Oxygen vacancies in reduced SrTiO₃ from two exchange times

The problem

A SrTiO₃ film of thickness L = 200 nm lies on a substrate that takes up no oxygen. Its top face exchanges oxygen with a flowing CO₂/CO mixture at 1200 K. Two experiments are done at each of three oxygen pressures.

In the tracer experiment the film is in chemical equilibrium with the gas. At time zero the gas is replaced by one of the same chemical composition but enriched in ¹⁸O. After t_a = 36000 s the film has covered a fraction f of the way from its initial isotope fraction to that of the gas.

In the chemical experiment the CO₂/CO ratio is changed so that the oxygen pressure rises by a factor of 1.1 to its listed final value. The film conductance then relaxes exponentially with a time constant τ_chem.

The following readings were made up for this exercise and rounded as data are. P is the numerical value of the oxygen pressure in bar.

Run 1: P = 10⁻¹⁸, f = 0.31, τ_chem = 3.30 s
Run 2: P = 10⁻¹⁷, f = 0.37, τ_chem = 1.70 s
Run 3: P = 10⁻¹⁶, f = 0.42, τ_chem = 1.05 s

The standard error of f is 0.01, and that of τ_chem is 5 percent. All errors are independent. L, t_a and P are taken as free of error.

Find the vacancy concentration in each run, the number of electrons released per vacancy, and the equilibrium constant of reduction. Then find the oxygen pressure that sets an electron density of 6 × 10¹⁸ cm⁻³.

Premises

1. Oxygen is exchanged by the reaction

O(lattice) + CO ⇌ CO₂ + vacancy + 2 electrons.

Each event transfers one oxygen atom. The rates of incorporation and removal obey detailed balance.

2. The gas is ideal and internally equilibrated, so μ(CO₂) − μ(CO) = ½ μ(O₂). This relation defines the oxygen pressure.

3. The defects are ideal and dilute, and the electrons are nondegenerate. Vacancies supply all the electrons, which gives V = n/2, where n is the electron density and V is the vacancy concentration.

4. Diffusion keeps the film uniform, so the surface controls both experiments.

5. Exchange correlations and isotope effects are neglected. An incoming atom carries the mean isotope fraction of the gas, and a departing atom carries that of the film.

6. The electron mobility is constant during a chemical step, so the conductance follows n linearly.

Step 1: the thermodynamic factor

Let N be the density of oxygen sites and c = N − V the density of oxygen atoms. For a film in equilibrium with oxygen at pressure P, mass action for dilute defects reads

(V/N)(n/N)² P^(1/2) = K.

Taking the logarithm and using V = n/2 gives

½ ln P = constant − 3 ln V.

One factor of V comes from the vacancy and two come from its electrons. Since dV = −dc, it follows that d ln V/d ln c = −c/V. The thermodynamic factor is therefore

γ = ½ d ln P/d ln c = 3c/V.

It measures how strongly the chemical potential of oxygen, in units of kT, responds to a relative change in oxygen content.

Step 2: the tracer time

In equilibrium, R₀ atoms per unit area and time enter the film, and equally many leave. The film holds cL oxygen atoms per unit area. If φ is its isotope fraction and φ_gas that of the gas, the tracer balance is

cL dφ/dt = R₀(φ_gas − φ).

With the tracer coefficient k* = R₀/c, the solution is

f = 1 − exp(−t_a/τ*), where τ* = L/k*.

Inverting it gives τ* = t_a/λ, with λ = −ln(1 − f).

Step 3: the chemical time

After a change of gas, let A = (μ_O,gas − μ_O,film)/kT. Detailed balance for one atom per event requires r_in/r_out = exp(A). The net flux into the film is

J = r_in − r_out = r_out[exp(A) − 1].

At A = 0 both rates equal R₀, so J = R₀A to first order. The definition of γ gives A = γ(c_eq − c)/c to the same order, where c_eq is the final oxygen density. Hence

J = k_chem(c_eq − c), with k_chem = γR₀/c = γk*.

Near equilibrium, therefore,

k_chem = 3(c/V) k*.

The film balance L dc/dt = J gives τ_chem = L/k_chem. The thickness cancels from the ratio of the two times:

γ = τ*/τ_chem = t_a/(λτ_chem).

The pressure step is finite, so its effect on τ_chem has to be checked. Take the mass-action rates r_in = R₀y³ and r_out = R₀, where y is V divided by its final value. They satisfy the detailed-balance condition, because A = 3 ln y. The balance becomes

dy/dt = −(y³ − 1)/(3τ_chem).

The momentary relaxation rate of y − 1 is thus (y² + y + 1)/3 times 1/τ_chem. At the start y is the sixth root of 1.1, and the rate exceeds its final value by 1.6 percent. As y falls to 1 the excess falls to zero. For this rate law the bias stays below the stated error of τ_chem.

Step 4: vacancy concentrations

The cubic cell contains three oxygen sites. The compiled room-temperature lattice constant a = 3.905 Å (Yubo Zhang 2017) gives N = 3/a³ = 5.04 × 10²² cm⁻³. Using this value at 1200 K is a further premise: thermal expansion is left out.

In the dilute limit c is replaced by N, and the vacancy site fraction is

x = V/N = 3/γ.

Keeping c = N − V would give x = 3/(γ + 3), a relative change of less than 3/γ. The largest value of 3/γ in the three runs is 1.0 × 10⁻⁴.

The readings give:

Run 1: τ* = 9.70 × 10⁴ s, γ = 2.94 × 10⁴, V = 5.14 × 10¹⁸ cm⁻³
Run 2: τ* = 7.79 × 10⁴ s, γ = 4.58 × 10⁴, V = 3.30 × 10¹⁸ cm⁻³
Run 3: τ* = 6.61 × 10⁴ s, γ = 6.29 × 10⁴, V = 2.40 × 10¹⁸ cm⁻³

The thickness is needed for the surface coefficients themselves. In run 1, k* = 2.06 × 10⁻¹⁰ cm/s and k_chem = 6.06 × 10⁻⁶ cm/s. The equilibrium exchange rate is R₀ = 1.04 × 10¹³ atoms per cm² and second.

Step 5: errors of the single runs

Differentiating ln γ = ln t_a − ln λ − ln τ_chem, with dλ/df = 1/(1 − f), gives

δ ln γ = −δf/[(1 − f)λ] − δ ln τ_chem.

The two errors are independent, so their squares add. With s_f the standard error of f and u the relative standard error of τ_chem, the relative standard error of γ is

r = √{u² + s_f²/[(1 − f)λ]²}.

Because V is proportional to 1/γ, it has the same relative error. The results are 6.3, 6.1 and 5.9 percent for runs 1, 2 and 3.

The formula also shows how to choose the anneal. Since λ = t_a/τ*, the tracer term equals s_f exp(λ)/λ. Its derivative vanishes at λ = 1, where it has its minimum. The best anneal time is τ*, at which f = 1 − 1/e and the tracer term is 2.7 percent. All three anneals were shorter than this. In run 1, an anneal of 9.70 × 10⁴ s with the same s_f would lower the total error of γ from 6.3 to 5.7 percent.

Step 6: how many electrons per vacancy?

The pressure dependence tests the factor 3. Suppose each vacancy releases z electrons and n = zV. The derivation of Step 1 then gives

½ ln P = constant − (1 + z) ln V and γ = (1 + z)c/V.

In the dilute limit γ grows as P^q, with q = 1/[2(1 + z)]. The slope of ln γ against ln P therefore reveals 1 + z = 1/(2q), without any use of the absolute size of γ.

For three equally spaced values of ln P, the unweighted least-squares slope depends on the end points alone:

q = ln(γ₃/γ₁)/ln(P₃/P₁) = 0.165.

Its standard error is √(r₁² + r₃²)/ln(P₃/P₁) = 0.019. Propagation through 1/(2q) multiplies the relative error by one, so

1 + z = 3.02 ± 0.34.

The value z = 2 lies within one standard error. For z = 1 the slope would be 1/4, which is 4.5 standard errors away from the inferred slope. The data thus support two electrons per vacancy over one, and the factor 3 used in Step 4 is consistent with them.

Oxygen pressure P is varied along the horizontal axis of the figure, at a fixed temperature of 1200 K, and the vertical axis shows γ from the three runs with the power laws for z = 2 and z = 1. Both lines are drawn through the mean of ln γ, so only their slopes differ. The points of runs 1 and 3 lie close to the line for z = 2, whereas the line for z = 1 passes below the first and above the last.

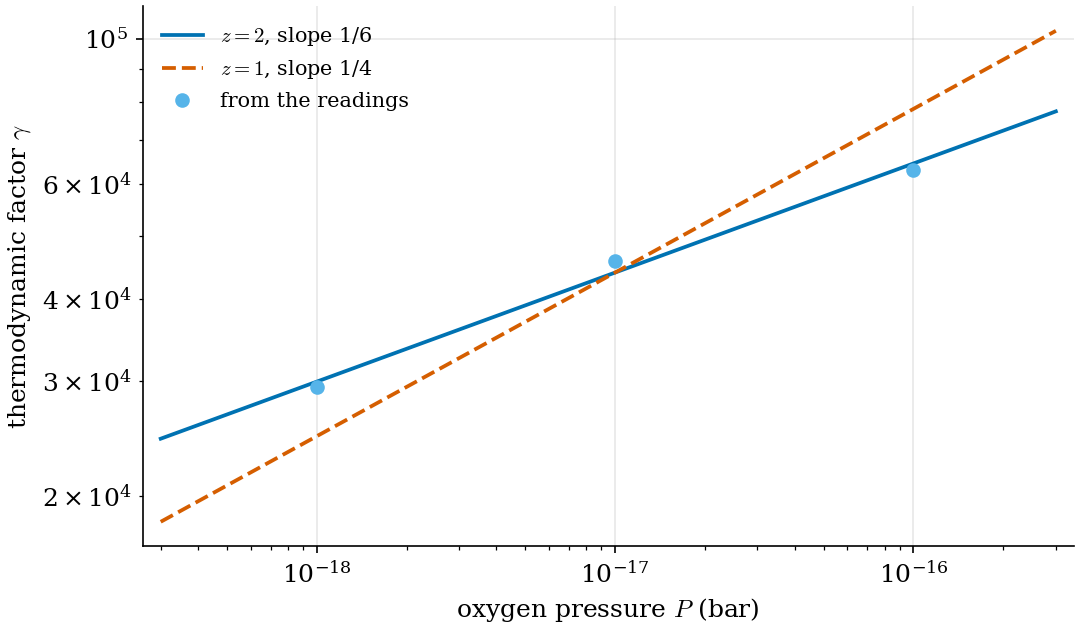

Step 7: the reduction constant

With V = n/2, mass action becomes K = 4x³P^(1/2). Define B = xP^(1/6), which should be the same in all runs. The mean of ln B over the three runs gives

B = 1.00 × 10⁻⁷ and K = 4B³ = 4.03 × 10⁻²¹.

Each run deviates from this mean in ln B by less than its own standard error. The lattice constant does not enter K, because K is defined with site fractions and x = 3/γ.

The mean of three independent logarithms has the standard error √(r₁² + r₂² + r₃²)/3. Cubing B multiplies this by 3, so

s(ln K) = √(r₁² + r₂² + r₃²) = 0.11.

A calibration error common to all runs behaves differently. If every τ_chem is too large by a small relative amount ε, every x is too large by ε and ln K is too large by 3ε. Averaging does not reduce this shift. It cancels from q, which contains a ratio of two γ values.

Step 8: the pressure for a chosen electron density

Inserting V = n/2 into V = NBP^(−1/6) and solving for P gives

P = (2NB/n)⁶.

For n = 6 × 10¹⁸ cm⁻³ the result is P = 2.27 × 10⁻¹⁷, between the pressures of runs 2 and 3. The sixth power makes the random error of ln P six times that of ln B. This is twice the standard error of ln K, or 0.21. One standard error therefore corresponds to a factor of 1.24 in pressure.

The lattice constant enters here through N⁶, so P varies as a⁻¹⁸. A small relative error ε in a shifts ln P by ε times this exponent.

Answer

The inferred vacancy concentrations fall from 5.14 × 10¹⁸ to 2.40 × 10¹⁸ cm⁻³ between runs 1 and 3. The slope supports two electrons per vacancy, and the reduction constant is K = 4.03 × 10⁻²¹ with a standard error of 0.11 in ln K. The requested electron density is set by an oxygen pressure of 2.27 × 10⁻¹⁷ bar. These values belong to the made-up readings and the six premises, together with the room-temperature site density where N enters.